\section*{Self-cooling limit of precursor delivery}

A precursor source sits in a heater at temperature $T$. Its bed gives off vapour at the molar rate $n$, and each mole takes up the heat $L$. This heat reaches the bed through a thermal conductance $G$, so the bed runs at a lower temperature $T_s$. If $n_0$ is the rate that the same source would deliver with its bed at $T$, the steady rate is
\begin{equation}
n=n_0\,\frac{W(b)}{b},\qquad b=\frac{n_0L^2}{G R T^2},
\label{result}
\end{equation}
where $R$ is the gas constant and $W$ the principal Lambert function, defined for $b>0$ by $W e^{W}=b$. The comments below supply the premises and the steps, each beside the line that it concerns.

Conventions: $n$ and $n_0$ are in mol/s and count as positive from bed to gas; $L$ is in J/mol, $G$ in W/K, and temperatures in formulas are absolute. For a solid source, $L$ is the molar enthalpy of sublimation. The cooling of the bed is $\delta=T-T_s$.

\paragraph{Beside ``the isothermal rate $n_0$''.}
The rate $n_0$ belongs to a bed temperature, a carrier flow and a total pressure. Let an inert carrier enter at the fixed molar flow $N_c$, let the total pressure $P$ be fixed, and let the gas leave saturated at the bed temperature, with precursor partial pressure $p(T_s)<P$. The mole ratio of precursor to carrier equals the ratio of their partial pressures, hence
\begin{equation}
n=N_c\,\frac{p(T_s)}{P-p(T_s)} ,\qquad
n_0=N_c\,\frac{p(T)}{P-p(T)} .
\end{equation}
Division gives
\begin{equation}
\frac{n}{n_0}=\frac{p(T_s)}{p(T)}\;\frac{P-p(T)}{P-p(T_s)} .
\end{equation}
Since $0<p(T_s)\le p(T)$, the second factor lies between $1-p(T)/P$ and $1$. In the dilute limit $p(T)/P\to0$ it tends to 1, and
\begin{equation}
n=n_0\,\frac{p(T_s)}{p(T)} .
\label{prop}
\end{equation}
Dilute, saturated delivery is the first premise. At fixed $T$ and $P$ the rate $n_0$ is proportional to $N_c$; the conductance $G$ is taken not to depend on $N_c$.

\paragraph{Beside ``the heat taken up is $nL$''.}
The bed loses matter as well as heat, and the enthalpy of the lost matter has to be counted. Let the bed hold $N$ moles of solid at one temperature $T_s$, with molar enthalpy $h_s(T_s)$, and let the vapour leave with molar enthalpy $h_v(T_s)$. The carrier is taken to exchange no net sensible heat with the bed. At constant pressure the enthalpy balance is
\begin{equation}
\frac{d(Nh_s)}{dt}=G(T-T_s)-n\,h_v,\qquad \frac{dN}{dt}=-n .
\end{equation}
The product rule turns the left side into $N\,dh_s/dt-n h_s$. With the heat capacity $C=N\,dh_s/dT_s$ and $L=h_v-h_s$ this becomes
\begin{equation}
C\,\frac{dT_s}{dt}=G(T-T_s)-nL .
\label{balance}
\end{equation}
The shrinking of the bed thus adds no term beyond the one that converts $h_v$ into $L$. A constant bed temperature requires
\begin{equation}
G\,\delta=nL .
\label{steady}
\end{equation}
Neither $C$ nor $N$ appears here. The steady rate therefore persists while the bed is consumed, as long as $G$ and $n_0$ keep their values.

\paragraph{Beside ``by Clausius--Clapeyron''.}
The solid lies under the total pressure $P$, not under its own vapour pressure. The exponential law can be obtained for this situation directly. Let the gas be ideal and the carrier insoluble in the solid. Equality of chemical potentials, divided by $T_s$, reads
\begin{equation}
\frac{\mu_s(T_s,P)}{T_s}=\frac{\mu^\circ(T_s)}{T_s}+R\ln\frac{p(T_s)}{p^\circ},
\end{equation}
where $\mu^\circ$ is the chemical potential of the pure vapour at the reference pressure $p^\circ$. Differentiate along $T_s$ at fixed $P$. The Gibbs--Helmholtz relation gives $-h_s/T_s^2$ on the left and $-h_v/T_s^2$ for the first term on the right, so
\begin{equation}
\frac{d\ln p}{dT_s}=\frac{h_v-h_s}{R T_s^2}=\frac{L}{R T_s^2} .
\end{equation}
This $L$ is the same difference of enthalpies that stands in (\ref{balance}). It presumes that one molecular species makes up the vapour and that $L$ is counted per mole of that species. With $L$ taken as constant between $T_s$ and $T$, integration yields
\begin{equation}
\frac{p(T_s)}{p(T)}=\exp\!\left[-\frac{L}{R}\left(\frac1{T_s}-\frac1T\right)\right] .
\label{cc}
\end{equation}

\paragraph{Beside ``linearise the exponent''.}
The quantity to expand is the difference of reciprocal temperatures, not the exponential. Algebra gives
\begin{equation}
\frac1{T_s}-\frac1T=\frac{\delta}{T T_s}
=\frac{\delta}{T^2}+\frac{\delta^2}{T^2T_s} .
\label{split}
\end{equation}
Dropping the last term is the linearisation. The dropped term is $\delta/T_s$ times the retained one, so the premise is $\delta\ll T_s$ together with a small dropped contribution to the exponent, $L\delta^2/(RT^2T_s)\ll1$. Equations (\ref{prop}) and (\ref{cc}) then become
\begin{equation}
n=n_0\,e^{-\delta/\delta_*},\qquad \delta_*=\frac{RT^2}{L} .
\label{lin}
\end{equation}
The temperature $\delta_*$ is the cooling that divides the delivery rate by $e$. Expanding the exponential as well would give a straight line in $\delta$ and would lose the Lambert function.

\paragraph{Beside ``hence the Lambert function''.}
Insert $\delta=nL/G$ from (\ref{steady}) into (\ref{lin}):
\begin{equation}
n=n_0\exp\!\left(-\frac{nL^2}{GRT^2}\right) .
\end{equation}
One factor $L$ comes from the heat demand and the other from the vapour pressure, which is why $b$ contains $L^2$. With $y=n/n_0$ the equation is $y=e^{-by}$. Multiplication by $b\,e^{by}$ gives
\begin{equation}
(by)\,e^{by}=b .
\end{equation}
The function $we^w$ is negative for $w<0$. For $w\ge0$ its derivative $(1+w)e^w$ is positive, and it rises from 0 without bound. For $b>0$ there is therefore one real root, $by=W(b)$, and it is on the principal branch. Division by $b$ proves (\ref{result}).

Two companion forms follow at once. The definition of $W$ gives $W(b)/b=e^{-W(b)}$, and (\ref{lin}) then gives the cooling:
\begin{equation}
\frac{n}{n_0}=e^{-W(b)},\qquad \delta=\delta_*\,W(b) .
\label{drop}
\end{equation}

\paragraph{Beside ``the parameter $b$''.}
Written with $\delta_*$, the parameter is
\begin{equation}
b=\frac{n_0L/G}{\delta_*} .
\end{equation}
The numerator is the temperature difference needed to carry the heat of the isothermal rate. The denominator is the cooling that costs a factor $e$ in vapour pressure. Self-cooling is thus weak for $b\ll1$ and strong for $b\gg1$. For small $b$, repeated substitution in $y=e^{-by}$ gives
\begin{equation}
\frac{n}{n_0}=1-b+\frac32\,b^2+O(b^3) .
\label{small}
\end{equation}
Indeed, $y=1-b+O(b^2)$ makes the exponent $-b+b^2+O(b^3)$, and the exponential of this adds $b^2/2$ to the $b^2$ already present.

\paragraph{Beside ``limit''.}
The word does not mean a plateau of (\ref{result}). Define $n_c=GRT^2/L^2$, which does not depend on $n_0$. Then $b=n_0/n_c$ and
\begin{equation}
n=n_c\,W(n_0/n_c) .
\end{equation}
The logarithm of $We^W=b$ is $\ln b=W+\ln W$. Since $(\ln W)/W\to0$ as $W\to\infty$, the ratio $W/\ln b$ tends to 1, and $n$ grows like $n_c\ln(n_0/n_c)$. Differentiating $\ln b=W+\ln W$ gives the sensitivity at fixed $G$, $L$ and $T$:
\begin{equation}
\frac{\partial\ln n}{\partial\ln n_0}=\frac{1}{1+W(b)} .
\label{sens}
\end{equation}
Because $n/n_0$ depends on $b$ alone and $b\propto n_0/G$, scaling $n_0$ and $G$ together scales $n$ by the same factor. The two logarithmic sensitivities therefore add up to 1, and
\begin{equation}
\frac{\partial\ln n}{\partial\ln G}=\frac{W(b)}{1+W(b)} .
\end{equation}
For $W>1$, that is for $b>e$, a given small relative improvement of thermal contact raises delivery more than the same relative increase of $n_0$.

The growth law $n=n_c\,W(n_0/n_c)$ is plotted on logarithmic axes at fixed $G$, $L$ and $T$, together with the isothermal rate $n=n_0$. The two curves nearly coincide for $b\ll1$ and separate as $b$ grows, but the self-cooled rate keeps rising and shows no plateau. Its slope is the sensitivity (\ref{sens}), which has fallen to 1/2 at the marked value $b=e$.

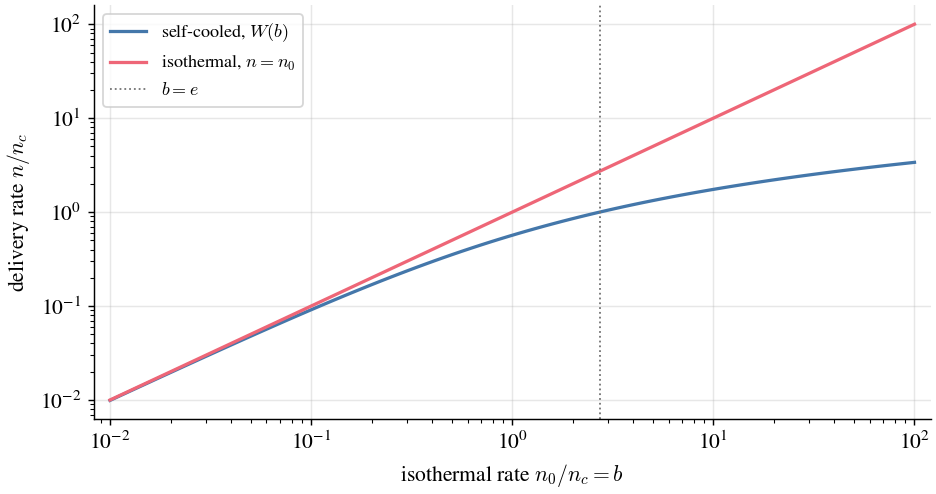

A finite step shows the cost of forcing the flow. Doubling $n$ at fixed $G$ means doubling $W$, so the new parameter is $2We^{2W}$. The isothermal rate has to rise by the factor $2e^{W}=2n_0/n$, where $n_0$ and $n$ are the values before the step.

\paragraph{Beside ``the error of linearising''.}
The full exponent can be kept. Put $w=nL^2/(GRT^2)$ and $\varepsilon=RT/L$. Equation (\ref{steady}) gives $\delta/T=\varepsilon w$, and with (\ref{cc}) the steady state obeys
\begin{equation}
w\exp\!\left(\frac{w}{1-\varepsilon w}\right)=b,\qquad 0<w<\frac1\varepsilon .
\label{full}
\end{equation}
The left side increases from 0 without bound on this interval, so there is one root. At equal $w$ it exceeds $we^w$, hence the root lies below $W(b)$: formula (\ref{result}) overestimates the rate. To first order in $\varepsilon$, the logarithm of (\ref{full}) is $\ln w+w+\varepsilon w^2=\ln b$. With $w=W+\Delta w$ this leaves $(1+1/W)\Delta w=-\varepsilon W^2$, so
\begin{equation}
\frac{\Delta w}{W}=-\frac{\varepsilon W^2}{1+W} .
\label{corr}
\end{equation}
The interval in (\ref{full}) also supplies the plateau that (\ref{result}) lacks: $n<GT/L$, the rate at which the bed would have to be at absolute zero. This bound is a property of the model with constant $L$ and $G$.

\paragraph{Beside ``the steady rate''.}
A steady state has to be reached to matter. Inserting (\ref{lin}) into (\ref{balance}) gives
\begin{equation}
C\,\frac{d\delta}{dt}=Ln_0e^{-\delta/\delta_*}-G\delta .
\label{dyn}
\end{equation}
The right side is positive at $\delta=0$, decreases throughout and tends to $-\infty$. It has one zero, is positive below it and negative above it. A bed that starts at heater temperature therefore cools monotonically, and its delivery falls from $n_0$ towards $n$. The slope of the right side at the zero is $-Ln/\delta_*-G=-G(1+W)$. With $C$ constant during the approach, small deviations decay with the time constant
\begin{equation}
\tau=\frac{C}{G\,[1+W(b)]} .
\end{equation}

\paragraph{Beside ``pulsed delivery''.}
In a temporal reactor the source is open for a fraction $d$ of each cycle of length $t_c$. Let the open source deliver saturated gas at once and let the closed source have no net sublimation. For $0\le\delta\le n_0L/G$ both terms on the right of (\ref{dyn}) lie between 0 and $Ln_0$, so $\delta$ changes by at most $Ln_0t_c/C$ in a cycle. In the limit where this is small against both $\delta_*$ and the mean cooling, $\delta$ is constant within the cycle, and the cycle average of the heat balance is $G\delta=d\,n_{\rm on}L$. The earlier algebra applies with $b$ replaced by $db$:
\begin{equation}
n_{\rm on}=n_0\,\frac{W(db)}{db} .
\label{pulse}
\end{equation}
The mean rate is $d\,n_{\rm on}=n_cW(db)$. Continuous delivery is the case $d=1$.

\paragraph{Beside ``how good must the contact be?''.}
The equation $y=e^{-by}$ can be solved for $b$ without the Lambert function: $b=\ln(1/y)/y$. A source that is to deliver the fraction $y<1$ of its isothermal rate needs the conductance
\begin{equation}
G_y=\frac{n_0L^2}{RT^2}\,\frac{y}{\ln(1/y)} .
\label{need}
\end{equation}

\paragraph{Beside ``a powder bed with poor thermal contact''.}
Take a model bed of solid HfCl$_4$ powder in a heater at 180 $^\circ$C, so that $T=$ 453.15 K, with continuous dilute delivery. The model parameters are assumed: an enthalpy of sublimation $L=$ 100 kJ/mol, a conductance $G=$ 0.02 W/K and an isothermal rate $n_0=$ 5 $\mu$mol/s. The results are those of this model.

The cooling that costs a factor $e$ is $\delta_*=$ 17.1 K, while carrying the heat of the isothermal rate would take $n_0L/G=$ 25 K. Their ratio is $b=$ 1.46, and $W(b)=$ 0.716. Equation (\ref{result}) gives
\begin{center}
$n/n_0=$ 0.489, \quad $n=$ 2.44 $\mu$mol/s.
\end{center}
By (\ref{drop}) the bed is 12.2 K colder than the heater and sits at 167.8 $^\circ$C. The heat flow into it is $nL=$ 0.244 W, which equals $G\delta$.

Solving (\ref{full}) with the same parameters gives $n/n_0=$ 0.483, so the linearised formula is high by 1.1\,\%. By (\ref{sens}), a 1\,\% increase of carrier flow raises the delivery by 0.58\,\%. To deliver the fraction 0.9 of the isothermal rate, (\ref{need}) requires a conductance of 0.250 W/K, which is 12.5 times the assumed one.